# Appendix A. The Langevin and Van Vleck susceptibility and its independence of the gauge origin

## A.1 Model and statement of the result

Consider $N_e$ electrons of mass $m$ and charge $-e$ ($e>0$) bound to fixed nuclei. SI units are used, $\mu_B=e\hbar/2m$, the electron $g$ factor is set to 2, and orbital and spin angular momenta are measured in units of $\hbar$. Without a field the Hamiltonian is

$$H_0=\sum_i\frac{\mathbf p_i^2}{2m}+V. \tag{A1}$$

The potential $V$ depends on the positions and possibly on the spins, contains no momenta, and is invariant under time reversal. The eigenstates $|n\rangle$ of $H_0$, with energies $E_n$, form a complete orthonormal set, and sums over $n$ include the integral over the continuum. We write $\varepsilon_n=E_n-E_0$. The ground state $|0\rangle$ is taken to be nondegenerate and separated from the rest of the spectrum by a gap. It is taken to decay fast enough that its moments exist and surface terms vanish in partial integrations.

A uniform field $B\hat{\mathbf z}$ is the curl of $\mathbf A_a=\tfrac12B\,\hat{\mathbf z}\times(\mathbf r-\mathbf a)$ for any gauge origin $\mathbf a$. The $z$ component of $\mathbf a$ drops out, so we put $\mathbf a=(a_x,a_y,0)$, of length $a$. A subscript $a$ labels the gauge origin, and the subscript $o$ stands for $\mathbf a=0$. Minimal coupling and the spin Zeeman energy give

$$H_a(B)=\sum_i\frac{[\mathbf p_i+e\mathbf A_a(\mathbf r_i)]^2}{2m}+V+2\mu_BBS_z. \tag{A2}$$

Since $\nabla\cdot\mathbf A_a=0$, the cross term for one electron is $(e/m)\mathbf A_a\cdot\mathbf p=(eB/2m)[(\mathbf r-\mathbf a)\times\mathbf p]_z$. Hence $H_a=H_0+BW_a+B^2D_a$, with

$$W_a=\mu_B(L_{z,a}+2S_z),\qquad D_a=\frac{e^2}{8m}\sum_i\rho_{i,a}^2, \tag{A3}$$

where $\hbar L_{z,a}=\sum_i[(\mathbf r_i-\mathbf a)\times\mathbf p_i]_z$ and $\rho_{i,a}^2=(x_i-a_x)^2+(y_i-a_y)^2$.

Time reversal changes the sign of $W_a$ and maps the nondegenerate ground state onto itself, up to a phase. The ground state is therefore nonmagnetic, in the sense that for every origin

$$\langle0|W_a|0\rangle=0. \tag{A4}$$

The sample contains $N$ such systems per unit volume, independent of one another and identically oriented. Each feels the applied field and occupies its ground state, whose energy $E(B)$ is taken to be twice continuously differentiable. The magnetization is $M=-N\,dE/dB$. If $E^{(2)}$ denotes the coefficient of $B^2$ in $E(B)$, the $zz$ component of the volume susceptibility is

$$\chi=\mu_0\left.\frac{dM}{dB}\right|_{B=0}=-2\mu_0NE^{(2)}. \tag{A5}$$

The first result to be derived is

$$\chi=-\frac{\mu_0Ne^2}{4m}\langle0|\sum_i\rho_{i,a}^2|0\rangle+2\mu_0N\mu_B^2\sum_{n\ne0}\frac{|\langle n|L_{z,a}+2S_z|0\rangle|^2}{E_n-E_0}. \tag{A6}$$

The first term is the Langevin term $\chi_L$, which is negative. The second is the Van Vleck term $\chi_{VV}$, which is positive or zero. With the abbreviations

$$d_a=\langle0|D_a|0\rangle,\qquad v_a=\sum_{n\ne0}\frac{|\langle n|W_a|0\rangle|^2}{\varepsilon_n}, \tag{A7}$$

they are $\chi_L=-2\mu_0Nd_a$ and $\chi_{VV}=2\mu_0Nv_a$, and (A6) is equivalent to $E^{(2)}=d_a-v_a$.

Let $\mathbf R=\sum_i\mathbf r_i=(X,Y,Z)$ and $\mathbf P=\sum_i\mathbf p_i$. Expanding the squares in $\rho_{i,a}^2$ gives the origin dependence of the Langevin term:

$$d_a-d_o=\Delta,\qquad\Delta=\frac{e^2}{8m}\left(N_ea^2-2\,\mathbf a\cdot\langle0|\mathbf R|0\rangle\right). \tag{A8}$$

The second result to be derived is

$$v_a-v_o=\Delta. \tag{A9}$$

It states that a shift of origin changes $\chi_L$ by $-2\mu_0N\Delta$ and $\chi_{VV}$ by $+2\mu_0N\Delta$, leaving $\chi$ unchanged. Both derivations use the real function of the positions

$$\Lambda=\frac{e}{2\hbar}(\hat{\mathbf z}\times\mathbf a)\cdot\mathbf R=\frac{e}{2\hbar}(a_xY-a_yX), \tag{A10}$$

which connects the two vector potentials through $e\mathbf A_a(\mathbf r_i)=e\mathbf A_o(\mathbf r_i)-\hbar B\nabla_i\Lambda$.

## A.2 First derivation: perturbation series and sum rule

### The energy to second order

Suppose that the ground state and its energy have the expansions $|0\rangle+B|\psi_1\rangle+B^2|\psi_2\rangle+\dots$ and $E_0+BE^{(1)}+B^2E^{(2)}+\dots$, with $\langle0|\psi_1\rangle=\langle0|\psi_2\rangle=0$. The first and second orders of the Schrödinger equation are

$$\begin{aligned}(H_0-E_0)|\psi_1\rangle&=(E^{(1)}-W_a)|0\rangle,\\(H_0-E_0)|\psi_2\rangle&=(E^{(1)}-W_a)|\psi_1\rangle+(E^{(2)}-D_a)|0\rangle.\end{aligned} \tag{A11}$$

Projection on $\langle0|$ annihilates both left-hand sides. The first equation then gives $E^{(1)}=\langle0|W_a|0\rangle=0$. Its projection on an excited state gives $\langle n|\psi_1\rangle=-\langle n|W_a|0\rangle/\varepsilon_n$, which determines $|\psi_1\rangle$ by completeness. The second equation, projected on $\langle0|$, gives

$$E^{(2)}=\langle0|D_a|0\rangle+\langle0|W_a|\psi_1\rangle=d_a-v_a. \tag{A12}$$

Inserting this in (A5) proves (A6). The Langevin term is thus the first-order effect of $B^2D_a$, and the Van Vleck term is the second-order effect of $BW_a$.

### The shift of origin

The spin operator does not involve $\mathbf a$, while $\hbar L_{z,a}=\hbar L_{z,o}-(\mathbf a\times\mathbf P)_z$. Therefore

$$W_a=W_o-\frac{e}{2m}(\hat{\mathbf z}\times\mathbf a)\cdot\mathbf P. \tag{A13}$$

Because $V$ commutes with the positions, the canonical commutation relations give $[H_0,\mathbf r_i]=-i\hbar\mathbf p_i/m$. Summed over the electrons this is

$$\mathbf P=\frac{im}{\hbar}[H_0,\mathbf R], \tag{A14}$$

and (A13) becomes $W_a=W_o-i[H_0,\Lambda]$. Define $w_n=\langle n|W_o|0\rangle$ and $\lambda_n=\langle n|\Lambda|0\rangle$. Between eigenstates of $H_0$ the commutator produces an excitation energy, so that

$$\langle n|W_a|0\rangle=w_n-i\varepsilon_n\lambda_n. \tag{A15}$$

On taking the squared modulus and dividing by $\varepsilon_n$, the denominator cancels in every term that contains $\lambda_n$:

$$v_a=v_o-i\sum_{n\ne0}(w_n^*\lambda_n-\lambda_n^*w_n)+\sum_{n\ne0}\varepsilon_n|\lambda_n|^2. \tag{A16}$$

The term $n=0$ may be added to both sums, since $w_0=0$ and $\varepsilon_0=0$.

The first sum is linear in $\mathbf a$. By closure it equals the ground-state expectation value of $[W_o,\Lambda]$. The spin commutes with $\Lambda$, and the relations $[L_{z,o},X]=iY$ and $[L_{z,o},Y]=-iX$ give $[L_{z,o},a_xY-a_yX]=-i\,\mathbf a\cdot\mathbf R$. With $\mu_Be/2\hbar=e^2/4m$, the linear term of (A16) is

$$-i\langle0|[W_o,\Lambda]|0\rangle=-\frac{e^2}{4m}\,\mathbf a\cdot\langle0|\mathbf R|0\rangle. \tag{A17}$$

The second sum is quadratic in $\mathbf a$. Let $R_t$ and $P_t$ be the components of $\mathbf R$ and $\mathbf P$ along a unit vector $\mathbf t$. From (A14) and $[R_t,P_t]=i\hbar N_e$ one finds $[R_t,[H_0,R_t]]=N_e\hbar^2/m$. Written out, the double commutator is $2R_tH_0R_t-R_t^2H_0-H_0R_t^2$. Taking its ground-state expectation value and inserting the complete set yields the Thomas–Reiche–Kuhn sum rule,

$$\sum_n\varepsilon_n|\langle n|R_t|0\rangle|^2=\frac{N_e\hbar^2}{2m}. \tag{A18}$$

For $\mathbf t$ along $\hat{\mathbf z}\times\mathbf a$ we have $\Lambda=(ea/2\hbar)R_t$, and the quadratic term of (A16) equals $N_ee^2a^2/8m$. Its sum with (A17) is the quantity $\Delta$ of (A8), which proves (A9).

Let $\mathbf r_c$ be the projection of the electronic centroid $\langle0|\mathbf R|0\rangle/N_e$ on the $xy$ plane. Completing the square gives $\Delta=(N_ee^2/8m)(|\mathbf a-\mathbf r_c|^2-r_c^2)$. Both terms of (A6) are therefore smallest in magnitude when the gauge origin lies at the centroid, and both grow quadratically with the distance from it.

## A.3 Second derivation: minimum principle and change of phase

### The energy coefficient as a minimum

This route starts from the Rayleigh–Ritz principle, according to which $E(B)$ is the minimum over $\Psi$ of

$$\mathcal E_a[\Psi]=\frac{\frac1{2m}\sum_i\|(\mathbf p_i+e\mathbf A_a)\Psi\|^2+\langle\Psi|V+2\mu_BBS_z|\Psi\rangle}{\langle\Psi|\Psi\rangle}. \tag{A19}$$

After a partial integration the numerator is $\langle\Psi|H_a|\Psi\rangle$. Call a function $\phi$ admissible if it is antisymmetric in the electrons, has finite energy, and has the decay assumed for $|0\rangle$. Take $|\Psi\rangle=|0\rangle+B|\phi\rangle$ with such a function. Using $(H_0-E_0)|0\rangle=0$ and (A4), and dropping no term, we obtain

$$\mathcal E_a-E_0=\frac{B^2J_a[\phi]+B^3\left(\langle\phi|W_a|\phi\rangle+2\,\mathrm{Re}\langle\phi|D_a|0\rangle\right)+B^4\langle\phi|D_a|\phi\rangle}{\langle\Psi|\Psi\rangle}. \tag{A20}$$

Here $\langle\Psi|\Psi\rangle=1+O(B)$, and $J_a$ is the Hylleraas functional

$$J_a[\phi]=d_a-K_a[\phi],\qquad K_a[\phi]=-\langle\phi|H_0-E_0|\phi\rangle-2\,\mathrm{Re}\langle\phi|W_a|0\rangle. \tag{A21}$$

Adding a multiple of $|0\rangle$ to $\phi$ leaves $J_a$ unchanged, by the same two relations.

Equation (A20) bounds the energy from both sides. For any fixed $\phi$ the minimum principle gives $E(B)-E_0\le B^2J_a[\phi]+O(B^3)$. For the opposite inequality, assume that the ground state in the field can be written as $|0\rangle+B|\phi_B\rangle$, where the norm of $\phi_B$ and its matrix elements of $W_a$ and $D_a$ in (A20) stay bounded as $B\to0$. For this state the quotient equals $E(B)$, and $J_a[\phi_B]$ cannot lie below the infimum of $J_a$. Hence $E(B)-E_0\ge B^2\inf J_a+O(B^3)$. Dividing both inequalities by $B^2$ and letting $B\to0$ shows that the energy has no linear term and that

$$E^{(2)}=\inf_\phi J_a[\phi]=d_a-\sup_\phi K_a[\phi]. \tag{A22}$$

To evaluate the supremum, introduce the components $c_n=\langle n|\phi\rangle$ and complete the square in each of them:

$$K_a[\phi]=\sum_{n\ne0}\frac{|\langle n|W_a|0\rangle|^2}{\varepsilon_n}-\sum_{n\ne0}\varepsilon_n\left|c_n+\frac{\langle n|W_a|0\rangle}{\varepsilon_n}\right|^2. \tag{A23}$$

Every $\varepsilon_n$ in these sums is positive, so the second sum is nonnegative. It vanishes when

$$(H_0-E_0)|\phi\rangle=-W_a|0\rangle. \tag{A24}$$

The gap makes the solution of this equation normalizable, and we take it to be admissible. The supremum is then attained and equals $v_a$. With (A22) and (A5) this proves (A6), and it characterizes the Van Vleck term as a maximum, $\chi_{VV}=2\mu_0N\max K_a$.

### The shift of origin

Multiply an arbitrary trial state by the phase factor $e^{iB\Lambda}$. The momentum operator acting on this factor produces $\hbar B\nabla_i\Lambda$, which cancels the difference between the two vector potentials:

$$(\mathbf p_i+e\mathbf A_a)\,e^{iB\Lambda}\Psi=e^{iB\Lambda}(\mathbf p_i+e\mathbf A_o)\Psi. \tag{A25}$$

The factor has unit modulus, is symmetric in the electrons, and commutes with $V$ and $S_z$. It therefore drops out of each term of (A19), and $\mathcal E_a[e^{iB\Lambda}\Psi]=\mathcal E_o[\Psi]$ at every field strength.

Apply this identity to $|\Psi\rangle=|0\rangle+B|\phi\rangle$. The transformed state is $|0\rangle+B(|\phi\rangle+i\Lambda|0\rangle)+O(B^2)$. By (A20), the remainder of order $B^2$ in the state changes the quotient at order $B^3$ or higher. Equating the coefficients of $B^2$ on the two sides gives

$$J_a\big[\,|\phi\rangle+i\Lambda|0\rangle\big]=J_o[\phi]. \tag{A26}$$

A shift of the gauge origin thus translates the argument of the functional by the fixed vector $i\Lambda|0\rangle$. This vector is admissible, so the translation maps the admissible functions one-to-one onto themselves, and the two functionals have the same minimum. It follows that $d_a-v_a=d_o-v_o$. Together with (A8), this proves (A9).

Neither (A14) nor (A18) has entered this argument, and a sum rule now follows as a consequence. Insert (A13) in the definition of $v_a$ and compare the terms quadratic in $\mathbf a$ on the two sides of (A9). For any unit vector $\mathbf t$ in the $xy$ plane the comparison gives

$$\sum_{n\ne0}\frac{|\langle n|P_t|0\rangle|^2}{\varepsilon_n}=\frac{N_em}{2}. \tag{A27}$$

Substitution of (A14) turns (A27) into (A18), so the second route reproduces the sum rule on which the first one rests.

## A.4 Check: the hydrogen atom with a displaced origin

Take one electron in the Coulomb field of a fixed proton at $\mathbf r=0$. Here $S_z$ commutes with $H_a$, and the spin term adds $\pm\mu_BB$ to the energy, with no contribution to $E^{(2)}$. We delete that term and calculate the orbital susceptibility. The orbital ground state is nondegenerate and real, so (A4) holds.

In this section lengths are in units of the Bohr radius $a_0=4\pi\epsilon_0\hbar^2/me^2$ and energies in units of $\hbar^2/ma_0^2$, with $\hbar=m=e=1$ and $\mu_B=1/2$, until SI units are restored. The ground state is $\psi_0=e^{-r}/\sqrt\pi$, with $E_0=-1/2$, $\langle\mathbf r\rangle=0$ and $\langle x^2+y^2\rangle=\tfrac23\langle r^2\rangle=2$. Since $L_{z,o}\psi_0=0$, the Van Vleck term vanishes when the gauge origin is at the proton. For $\mathbf a=(a,0,0)$, equations (A8) and (A13) give

$$d_a=\frac{2+a^2}{8},\qquad W_a\psi_0=-\frac a2p_y\psi_0=-\frac{ia}{2}\,\frac yr\,\psi_0. \tag{A28}$$

Write $v_a=Fa^2/8$. The general result (A9) requires $F=1$, and each route supplies its own evaluation of $F$.

### Summation over the spectrum

The function $(y/r)\psi_0$ has $p_y$ symmetry, so $W_a$ couples the ground state to the $p_y$ states. A state with radial function $u(r)$ and excitation energy $\varepsilon$ contributes to $F$ the amount

$$f=\frac{2I^2}{\varepsilon},\qquad I=\frac2{\sqrt3}\int_0^\infty u(r)\,e^{-r}r^2\,dr. \tag{A29}$$

The bound states, with principal quantum number $\nu\ge2$, have $\varepsilon=(1-\nu^{-2})/2$. The continuum states, with wave number $k$ and normalized to $\delta(k-k')$, have $\varepsilon=(1+k^2)/2$. Their Coulomb radial functions are

$$u_\nu=\frac23\sqrt{\frac{\nu^2-1}{\nu^5}}\;r\,e^{-r/\nu}\,{}_1F_1(2-\nu;4;2r/\nu),$$

$$u_k=\frac23\sqrt{\frac{k(1+k^2)}{1-e^{-2\pi/k}}}\;r\,e^{-ikr}\,{}_1F_1(2+i/k;4;2ikr).$$

Both integrals follow from the Laplace transform

$$\int_0^\infty r^3e^{-sr}\,{}_1F_1(b;4;\kappa r)\,dr=6s^{-4}(1-\kappa/s)^{-b},$$

valid when $s$ and $s-\kappa$ have positive real parts. The contributions are

$$f_\nu=\frac{2^8\nu^5}{3(\nu^2-1)^4}\left(\frac{\nu-1}{\nu+1}\right)^{2\nu},\qquad\frac{df}{dk}=\frac{2^8k\,e^{-(4/k)\arctan k}}{3(1+k^2)^4(1-e^{-2\pi/k})}. \tag{A30}$$

Numerical summation over the bound states gives 0.5650, of which the $2p$ state supplies 0.4162. Integration over the continuum gives 0.4350. The total is $F=$ 1.00000, in agreement with (A9). The matrix elements were evaluated directly, without the commutator (A14).

### Variational solution

Choose the trial function $\phi=i\gamma(a/2)\,y\,e^{-\zeta r}/\sqrt\pi$, with real $\gamma$ and $\zeta>0$. The function $y\,e^{-\zeta r}/\sqrt\pi$ has squared norm $\zeta^{-5}$, mean energy $(\zeta^2-\zeta)/2$, and overlap $8/(1+\zeta)^4$ with $(y/r)\psi_0$. Equation (A21) becomes

$$K_a=\frac{a^2}{4}\left[\frac{16\gamma}{(1+\zeta)^4}-\frac{\gamma^2(\zeta^2-\zeta+1)}{2\zeta^5}\right]. \tag{A31}$$

The maximum over $\gamma$ lies at $\gamma=16\zeta^5/[(1+\zeta)^4(\zeta^2-\zeta+1)]$ and has the value $F(\zeta)\,a^2/8$, where

$$F(\zeta)=\frac{2^8\zeta^5}{(1+\zeta)^8(\zeta^2-\zeta+1)}. \tag{A32}$$

The inequalities $(1+\zeta)^2\ge4\zeta$ and $\zeta^2-\zeta+1\ge\zeta$ give $F(\zeta)\le1$, with equality at $\zeta=1$. There $\gamma=1$ and $\phi=i(a/2)y\psi_0=i\Lambda\psi_0$, which is the translation vector of (A26). Direct differentiation gives $(H_0-E_0)\,y\psi_0=(y/r)\psi_0$, so this function solves (A24). It is therefore the maximizer among all admissible functions, and $F=1$ holds in closed form. At $\zeta=1/2$ the trial function is the $2p_y$ orbital, and (A32) reproduces the term $f_2$ of (A30).

### The susceptibility

In SI units the two terms are

$$\chi_L=\chi_H\left(1+\frac{a^2}{2a_0^2}\right),\qquad\chi_{VV}=-\chi_H\,\frac{Fa^2}{2a_0^2},\qquad\chi_H=-\frac{\mu_0Ne^2a_0^2}{2m}. \tag{A33}$$

For $F=1$ their sum is $\chi_H$ at every origin. The value per atom is $\chi_H/N=$ −4.96 × 10⁻³⁵ m³, and the molar value is −2.99 × 10⁻¹¹ m³/mol. If states are omitted, $F$ is replaced by a partial sum and the result becomes $\chi_H[1+(1-F)a^2/2a_0^2]$. The table lists the two terms and three versions of their sum, in units of $|\chi_H|$.

| $a/a_0$ | $\chi_L$ | $\chi_{VV}$, all states | Sum, all states | Sum, bound states | Sum, $2p$ alone |
|---|---|---|---|---|---|
| 1 | -1.500 | 0.500 | -1.000 | -1.217 | -1.292 |
| 2 | -3.000 | 2.000 | -1.000 | -1.870 | -2.168 |
| 5 | -13.500 | 12.500 | -1.000 | -6.437 | -8.298 |

A truncated result is twice the true one at $a/a_0=\sqrt{2/(1-F)}$, which equals 2.14 when all bound states are kept and the continuum is omitted.

Compared with the complete result for hydrogen, which stays at $\chi_H$ because the changes of $\chi_L$ and $\chi_{VV}$ cancel, the truncated results grow more diamagnetic as the gauge origin moves away from the proton. The figure shows the two terms of (A33) and the three sums against $a/a_0$, with $F=$ 0.5650 for the bound states and $F=$ 0.4162 for $2p$ alone. The sums agree only at $a=0$, and the vertical line marks where the bound-state result reaches $2\chi_H$.

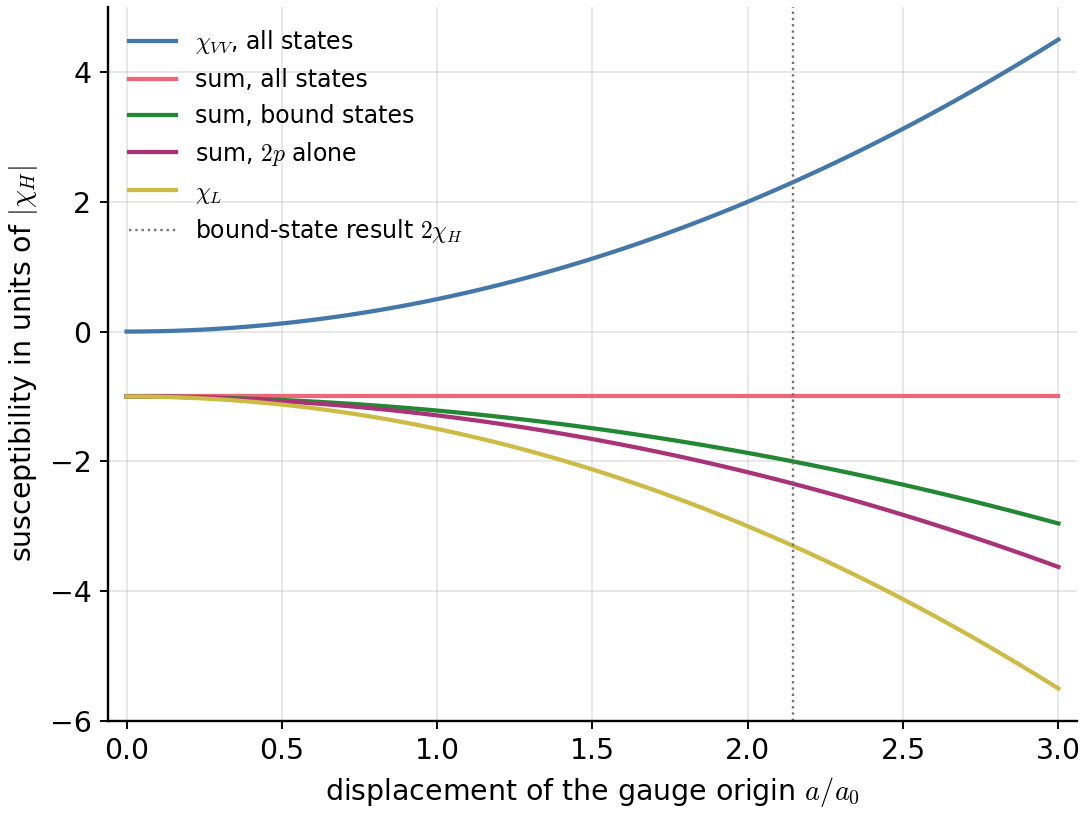

## A.5 What each route assumes

**Shared premises.** Both routes use the Hamiltonian (A2), with fixed nuclei, a uniform field and $g=2$. Both need a nondegenerate, sufficiently localized state below a gap, and time-reversal symmetry to secure (A4). The step from $E^{(2)}$ to $\chi$ assumes independent, identically oriented systems in their ground state. Both routes also need $V$ to commute with the positions, which excludes spin–orbit coupling and nonlocal potentials from (A1). The first uses this premise in (A14) and again in (A18), and the second uses it to pass the phase factor through $V$. If $V$ is also independent of spin, a nondegenerate ground state is a singlet, $S_z|0\rangle=0$, and the spin drops out of (A6).

**The perturbative route.** This route assumes that the state and its energy can be expanded through second order in $B$; it makes no use of the convergence of the full series. It needs the $|n\rangle$ to be eigenstates of the same $H_0$ that appears in the commutator, since (A15) rests on that. It needs their completeness three times: to construct $|\psi_1\rangle$, to reduce the linear term to (A17), and to obtain (A18). The hydrogen atom shows that the bound states by themselves do not meet this requirement. The signs of the $\varepsilon_n$ play no part in the algebra. Equations (A12) and (A9) therefore hold for any isolated, nondegenerate bound level that meets the other premises, although $v_a$ then need not be positive.

**The variational route.** This route assumes that $|0\rangle$ is the lowest state, both in the Rayleigh–Ritz principle and in the sign of the second sum in (A23). In place of a power series for the state it assumes the boundedness of $\phi_B$ and the admissibility of the solution of (A24). Excited states enter the proof once, to identify the maximum of $K_a$ with the sum $v_a$. The proof that $E^{(2)}$ is independent of the origin uses none of them. It requires instead that the set of trial functions be closed under translation by $i\Lambda|0\rangle$.

**Restricted trial spaces.** Keep the true ground state $|0\rangle$, but confine $\phi$ to a complex linear space $T$ of admissible functions. A restriction cannot lower the minimum in (A22), so

$$\chi_T(\mathbf a)=-2\mu_0N\inf_{\phi\in T}J_a[\phi]\le\chi. \tag{A34}$$

If $T$ is spanned by eigenstates of $H_0$, (A23) shows that $\chi_T$ is the truncated sum of the first route. Any error made by such a truncation is thus on the diamagnetic side, as in the table. If $T$ contains $X|0\rangle$ and $Y|0\rangle$, it contains $i\Lambda|0\rangle$ for every $\mathbf a$, and (A26) makes $\chi_T$ independent of the origin. This holds whether or not $T$ contains the solution of (A24). Origin independence of a restricted calculation therefore does not imply $\chi_T=\chi$; for a finite-dimensional $T$, equality holds precisely when $T$ contains that solution up to a multiple of $|0\rangle$.